# Why does grinding damage go as the 4/3 power of grit depth and the 2/3 power of feed rate?

**Question**

I am setting up a regrind step for borosilicate glass carriers used in wafer thinning. To budget the stock removal I would like to use the rule

$$c=\left(\frac{\chi A H h^2}{K_c}\right)^{2/3}$$

for the depth of the subsurface cracks. Here $h$ is the penetration of a grit, $H$ the hardness, $K_c$ the fracture toughness, and $\chi$ and $A$ are pure numbers.

I don't understand the exponent. A sharp cone looks the same at every scale, so why isn't $c$ simply proportional to $h$? What has to be assumed to turn this into "damage grows as feed rate to the power 2/3"? And how far above the cracking threshold must I be before I can use it? A derivation with a worked number would help.

**Answer**

The contact is self-similar, but fracture brings in a length of its own, $(K_c/H)^2$, so the crack need not scale with the contact. The force that wedges the crack open grows as $h^2$, and the stress intensity factor of a centrally loaded half-penny crack falls as $c^{-3/2}$. Setting that factor equal to the toughness gives $c^{3/2}\propto h^2$, hence $c\propto h^{4/3}$.

Below I keep the size of the wedging zone finite. One calculation then gives the threshold, the four-thirds law and the correction to it.

## 1. Premises and conventions

The penetration $h$ and the crack depth $c$ are both measured from the surface on which the grit runs. The feed rate $f$ is the thickness removed from the carrier per unit time.

1. **Grit.** Each grit is a rigid, sharp cone of half-angle $\psi$ with its axis normal to the surface. It slides, and its front half carries the load. There is no pile-up or sink-in. Different grits do not interact.

2. **Material.** The solid is homogeneous, isotropic and initially free of stress. It deforms elastically and plastically, with no rate dependence and no intrinsic length in its flow law. The hardness $H$ is the normal load divided by the projected area that carries it.

3. **Wedge.** The crack is driven by the residual misfit of the plastic zone of one contact. This is represented by a uniform opening pressure $p$ on the crack faces within a distance $b$ of the contact point, and zero pressure beyond. The pressure does not relax as the crack opens.

4. **Crack.** The crack is a half-penny: a semicircle of radius $c$, centred on the contact point, in a plane normal to the surface. Linear elastic fracture mechanics applies, in the opening mode. The half-penny is assigned the stress intensity factor $K$ of the full circular crack in an unbounded solid, with the pressure mirrored in the surface. A constant factor for the free surface is regarded as included in $p$.

5. **Growth.** The crack advances while $K>K_c$, stops when $K$ has fallen to $K_c$, and does not heal. The toughness is a constant. Whenever a flaw lying within the loaded zone could grow by this criterion, such a flaw is present.

6. **Removal.** Grinding is steady. A number $N$ of grits are in contact, all at the same penetration $h$ and speed $v$, and neither $N$ nor $v$ depends on $f$. Each grit removes the volume of its own groove, and the cracks remove no further material.

## 2. The load on a grit

By premise 1 the contact radius is $a=h\tan\psi$, and the load is carried by a half-disc of projected area $\pi a^2/2$. By the definition of hardness,

$$P=\frac{\pi}{2}a^2H=AHh^2,\qquad A=\frac{\pi}{2}\tan^2\psi . \tag{1}$$

Neither the cone nor the flow law contains a length, so no dimensionless group can be formed with $h$ in the contact problem. A stress such as $H$ is therefore independent of $h$, and (1) is a true square law.

The same argument fixes the scaling of the wedge. Its pressure is a stress and must be independent of $h$, while its radius is a length and must be proportional to $h$:

$$p=\kappa H,\qquad b=\beta a=\beta h\tan\psi . \tag{2}$$

The pure numbers $\kappa$ and $\beta$ may depend on the cone angle, the friction and the ratios of the elastic constants to $H$. For a given grit shape and material they are constants.

The total opening force on one face of the full, mirrored crack is then

$$F=\pi b^2p=\pi\beta^2\kappa Hh^2\tan^2\psi=2\beta^2\kappa P . \tag{3}$$

The wedging force is thus proportional to the load that made the plastic zone.

## 3. The stress intensity factor of a circular crack

Let $E'=E/(1-\nu^2)$, with $E$ Young's modulus and $\nu$ Poisson's ratio. I take one standard solution from linear elasticity, due to Sneddon. A uniform pressure $p_0$ in a circular crack of radius $c$ in an unbounded solid separates the faces, at distance $r$ from the centre, by

$$\delta_0(r)=\frac{8p_0}{\pi E'}\sqrt{c^2-r^2}. \tag{4}$$

For any axisymmetric pressure $q(r)$ that produces an opening $\delta(r)$, the stored elastic energy is

$$U=\frac12\int_0^c q\,\delta\;2\pi r\,dr .$$

At fixed pressure the potential energy of solid and load together is $U-2U=-U$. An advance $dc$ therefore releases the energy $dU$ while it creates the crack area $2\pi c\,dc$. Irwin's relation equates the energy released per unit area to $K^2/E'$, so

$$\frac{dU}{dc}=2\pi c\,\frac{K^2}{E'} . \tag{5}$$

**Uniform pressure.** Inserting (4) gives $U_0=8p_0^2c^3/(3E')$. Then (5) gives

$$K_0=2p_0\sqrt{\frac{c}{\pi}} . \tag{6}$$

**General pressure.** Apply $q(r)$ and $p_0$ together. Openings and stress intensity factors add, because the problem is linear. The energy acquires a cross term, whose two halves are equal by Betti's reciprocal theorem:

$$U_\times=\frac12\int_0^c\left(q\,\delta_0+p_0\,\delta\right)2\pi r\,dr=\int_0^c q\,\delta_0\;2\pi r\,dr .$$

The cross term of $(K+K_0)^2$ is $2KK_0$. Equation (5) holds for every $p_0$, so the terms linear in $p_0$ must match:

$$\frac{4\pi c\,KK_0}{E'}=\frac{dU_\times}{dc}=\frac{16\,p_0c}{E'}\int_0^c\frac{q(r)\,r\,dr}{\sqrt{c^2-r^2}} .$$

The moving upper limit contributes nothing to the derivative, since $\delta_0(c)=0$. Substituting (6) cancels both $p_0$ and $E'$:

$$K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{q(r)\,r\,dr}{\sqrt{c^2-r^2}} . \tag{7}$$

**The wedge.** Now put $q=p$ for $r<b$ and $q=0$ beyond. The antiderivative of $r/\sqrt{c^2-r^2}$ is $-\sqrt{c^2-r^2}$. A crack inside the loaded zone has

$$K=2p\sqrt{\frac{c}{\pi}}\qquad(c\le b), \tag{8}$$

and a crack that has outgrown the zone has

$$K=\frac{2p}{\sqrt{\pi c}}\left(c-\sqrt{c^2-b^2}\right)\qquad(c\ge b). \tag{9}$$

Multiply and divide (9) by $c+\sqrt{c^2-b^2}$, and use $F=\pi b^2p$:

$$K=\frac{F}{(\pi c)^{3/2}}\;\frac{2}{1+s},\qquad s=\sqrt{1-\frac{b^2}{c^2}} . \tag{10}$$

## 4. The cracking threshold

By (8), $K$ rises with $c$ as long as $c<b$. By (10), it falls for $c>b$, because both $c^{3/2}$ and $1+s$ increase. Its maximum is therefore $2p\sqrt{b/\pi}$, reached at $c=b$.

No flaw of any size can grow unless this maximum exceeds $K_c$. That requires $b>b_*$, where

$$b_*=\frac{\pi K_c^2}{4p^2} . \tag{11}$$

With (2) and (1), the threshold penetration and the threshold load are

$$h_*=\frac{\pi}{4\kappa^2\beta\tan\psi}\left(\frac{K_c}{H}\right)^2,\qquad P_*=\frac{\pi^3}{32\,\kappa^4\beta^2}\,\frac{K_c^4}{H^3} . \tag{12}$$

For $h>h_*$ the equation $K=K_c$ has two roots. The smaller is $c=b_*$, on the rising branch. It is unstable: a flaw slightly larger than $b_*$ has $K>K_c$, and growth raises $K$ further. Premise 5 supplies such a flaw.

The crack then runs to the larger root, on the falling branch. That root is stable, since any further advance would bring $K$ below $K_c$. It is the final crack radius. All grits make cracks of this radius, and earlier cracks started from a surface at the same or a higher level, so it is also the damage depth of the ground surface.

## 5. The four-thirds law

When the crack is much larger than the loaded zone, $c\gg b$, we have $s\to1$ and the last factor in (10) tends to 1. With (3),

$$K=\frac{\chi P}{c^{3/2}},\qquad \chi=\frac{2\beta^2\kappa}{\pi^{3/2}} . \tag{13}$$

The power of $c$ can be checked by dimensions. In this limit the wedge is a point force, $K$ is linear in that force, and $c$ is the one remaining length. A stress intensity factor has the dimension of force divided by length to the power 3/2, which forces the form (13). A flat free surface adds no length, so its treatment in premise 4 affects $\chi$ and leaves the exponent unchanged.

Write $c_0$ for the crack depth in this limit. Setting $K=K_c$ in (13) gives $c_0^{3/2}=\chi P/K_c$, and inserting (1) gives

$$\boxed{\,c_0=\left(\frac{\chi AHh^2}{K_c}\right)^{2/3}\propto h^{4/3}\,} \tag{14}$$

To see where self-similarity went, use $\chi P=b^2p/\sqrt{\pi}$ and, from (11), $K_c=2p\sqrt{b_*/\pi}$. Then $c_0^3=b^4/(4b_*)$. Since $b/b_*=h/h_*$,

$$c_0=b\left(\frac{h}{4h_*}\right)^{1/3} . \tag{15}$$

One power of $h$ comes from $b$ and is the geometric scaling you expected. The extra third comes from comparing $h$ with the material length $h_*\propto(K_c/H)^2$. Equation (15) also shows that the condition $c\gg b$ is met when $h\gg h_*$.

## 6. How far above threshold is far enough?

The condition $K=K_c$ can be solved without taking the limit. Define $\eta=h/h_*$ and $x=c/b$. Dividing (9) by $K_c=2p\sqrt{b_*/\pi}$ gives

$$\frac{K}{K_c}=\sqrt{\eta}\;\frac{x-\sqrt{x^2-1}}{\sqrt{x}} .$$

Put $x=\cosh u$ with $u\ge0$. Then $x-\sqrt{x^2-1}=e^{-u}$ and $s=\tanh u$, and the arrest condition becomes

$$\eta=e^{2u}\cosh u . \tag{16}$$

In terms of $w=e^u$ this is the cubic $w^3+w=2\eta$. Its left side increases monotonically, so it has one real root. The substitution $w=(2/\sqrt3)\sinh\theta$, with the identity $\sinh3\theta=4\sinh^3\theta+3\sinh\theta$, turns it into $\sinh3\theta=3\sqrt3\,\eta$. Hence

$$c=\frac b2\left(w+\frac1w\right),\qquad w=\frac{2}{\sqrt3}\sinh\!\left[\frac13\,\operatorname{arsinh}\!\left(3\sqrt3\,\eta\right)\right]. \tag{17}$$

For the comparison with (14), note that (10) at $K=K_c$ reads $c^{3/2}=c_0^{3/2}\cdot2/(1+s)$, and that $2/(1+\tanh u)=1+e^{-2u}$. Therefore

$$\frac{c}{c_0}=\left(1+w^{-2}\right)^{2/3} . \tag{18}$$

Within this model the four-thirds law underestimates the depth. The ratio is $2^{2/3}$ at threshold, where $w=1$, and it falls monotonically towards 1. For large $\eta$ we have $w\simeq(2\eta)^{1/3}$, so that $c/c_0\simeq1+\tfrac23(2\eta)^{-2/3}$.

For $c$ to exceed $c_0$ by no more than a fraction $\varepsilon$, (18) requires $w^{-2}\le(1+\varepsilon)^{3/2}-1$, and the cubic converts this into a bound on $\eta$. A tolerance of 10% requires $h\ge$ 9.6 $h_*$.

The local exponent follows from the same parametrisation. Equation (16) gives $d\ln h/du=2+s$, and $c=b\cosh u$ with $b\propto h$ gives $d\ln c/du=(2+s)+s$. Their ratio is

$$\frac{d\ln c}{d\ln h}=1+\frac{s}{2+s} . \tag{19}$$

It rises from 1 at threshold ($s=0$) to 4/3 far above it ($s\to1$).

## 7. From penetration to feed rate

A groove has a triangular cross-section of width $2h\tan\psi$ and depth $h$, so its area is $h^2\tan\psi$. By premise 6 the grits together remove the volume $Nvh^2\tan\psi$ per unit time. A carrier of face area $S$ loses the volume $fS$ per unit time. Equating the two gives

$$h=\sqrt{\frac{fS}{Nv\tan\psi}} . \tag{20}$$

The load per grit (1) is then linear in the feed rate, and (14) becomes

$$\boxed{\,c_0=\left(\frac{\pi\chi HS\tan\psi}{2NvK_c}\,f\right)^{2/3}\propto f^{2/3}\,} \tag{21}$$

The threshold penetration corresponds to a threshold feed rate,

$$f_*=\frac{Nv\,h_*^2\tan\psi}{S},\qquad \eta=\sqrt{\frac{f}{f_*}} . \tag{22}$$

Because $h\propto f^{1/2}$, the local exponent $d\ln c/d\ln f$ is half of (19). It rises from 1/2 at $f_*$ towards 2/3.

The law (14) thus rests on premises 1 to 5 and on $h\gg h_*$. The feed law (21) needs premise 6 as well. Under the same premises, (17) gives the depth for every $h>h_*$.

## 8. Illustration: regrinding a glass carrier

Take a carrier of diameter 300 mm, ground first at a fast feed of 4 µm/s and then at a slow feed of 0.5 µm/s. I represent the borosilicate glass and the wheel by a model with assumed round parameters, so the results belong to that model and are not data for a real glass.

- Glass (assumed): $H=$ 6 GPa and $K_c^2=$ 0.64 MPa$^2$·m, that is, $K_c=$ 0.80 MPa·m$^{1/2}$.
- Wedge (assumed): $\kappa=$ 0.2 and $\beta=$ 1.
- Wheel (assumed): $\tan\psi=$ 2, with $N=$ 500 grits in contact at $v=$ 30 m/s.

Equations (1) and (13) give $A=$ 6.28 and $\chi=$ 0.0718. By (12), cracking starts at $h_*=$ 0.175 µm, under a load $P_*=$ 1.15 mN. By (22) this corresponds to $f_*=$ 0.0129 µm/s, so both feeds are above threshold.

| Quantity | Fast feed | Slow feed |
|---|---|---|
| Feed rate $f$ (µm/s) | 4 | 0.5 |
| Penetration $h$, from (20) (µm) | 3.07 | 1.09 |
| Load per grit $P$, from (1) (mN) | 355 | 44.4 |
| $\eta=h/h_*$ | 17.6 | 6.22 |
| Zone radius $b$, from (2) (µm) | 6.14 | 2.17 |
| Four-thirds law $c_0$, from (14) (µm) | 10.1 | 2.51 |
| Finite-zone depth $c$, from (17) (µm) | 10.7 | 2.86 |
| Excess of $c$ over $c_0$ (%) | 6.5 | 14 |

Cutting the feed by a factor of 8.0 reduces $c_0$ by a factor of 4.0, as (21) requires. The finite-zone depth falls by a factor of 3.75. That corresponds to a mean feed exponent of 0.635, which lies between the limits 1/2 and 2/3 derived above.

The finite-zone depth $c$ starts on the zone radius $b$ at the threshold $f_*=$ 0.0129 µm/s, then bends away from it and approaches the four-thirds law $c_0$ from above. All three lengths are plotted against feed rate for the same carrier, glass and wheel, on logarithmic axes where $b$ and $c_0$ are straight lines of slope 1/2 and 2/3. The excess of $c$ over $c_0$ drops below 10% at the marked feed of 1.2 µm/s, which lies between the slow and the fast step.

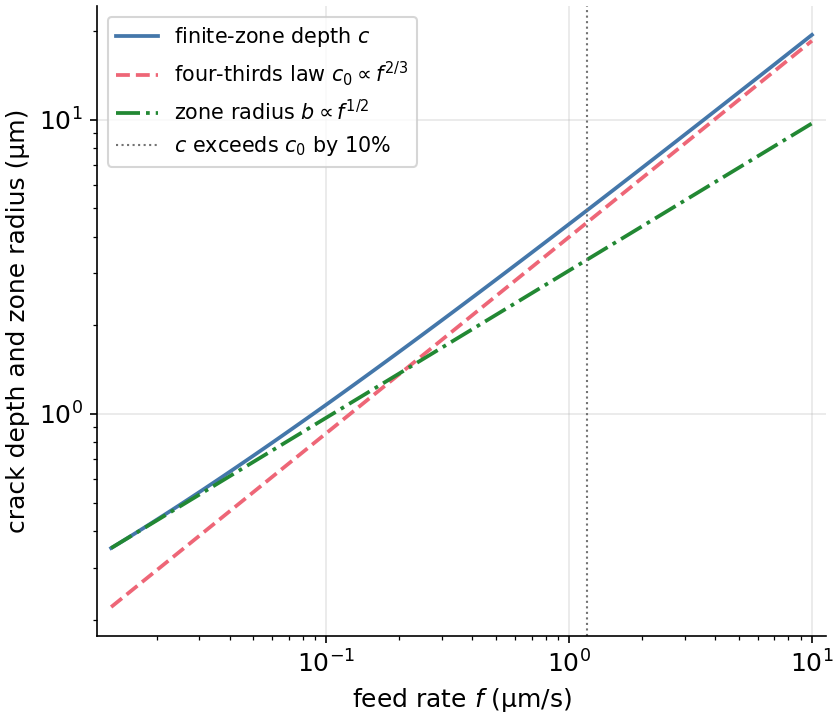

For the stock budget, assume that the slow step does not extend the cracks left by the fast step. After a further thickness $\Delta$ has been removed, their tips lie $c_{\text{fast}}-\Delta$ below the surface. They are no deeper than the slow step's own cracks once $\Delta\ge c_{\text{fast}}-c_{\text{slow}}$. With the finite-zone depths, the slow step must remove at least 7.86 µm, which takes 15.7 s and leaves the model carrier with a damage depth of 2.86 µm.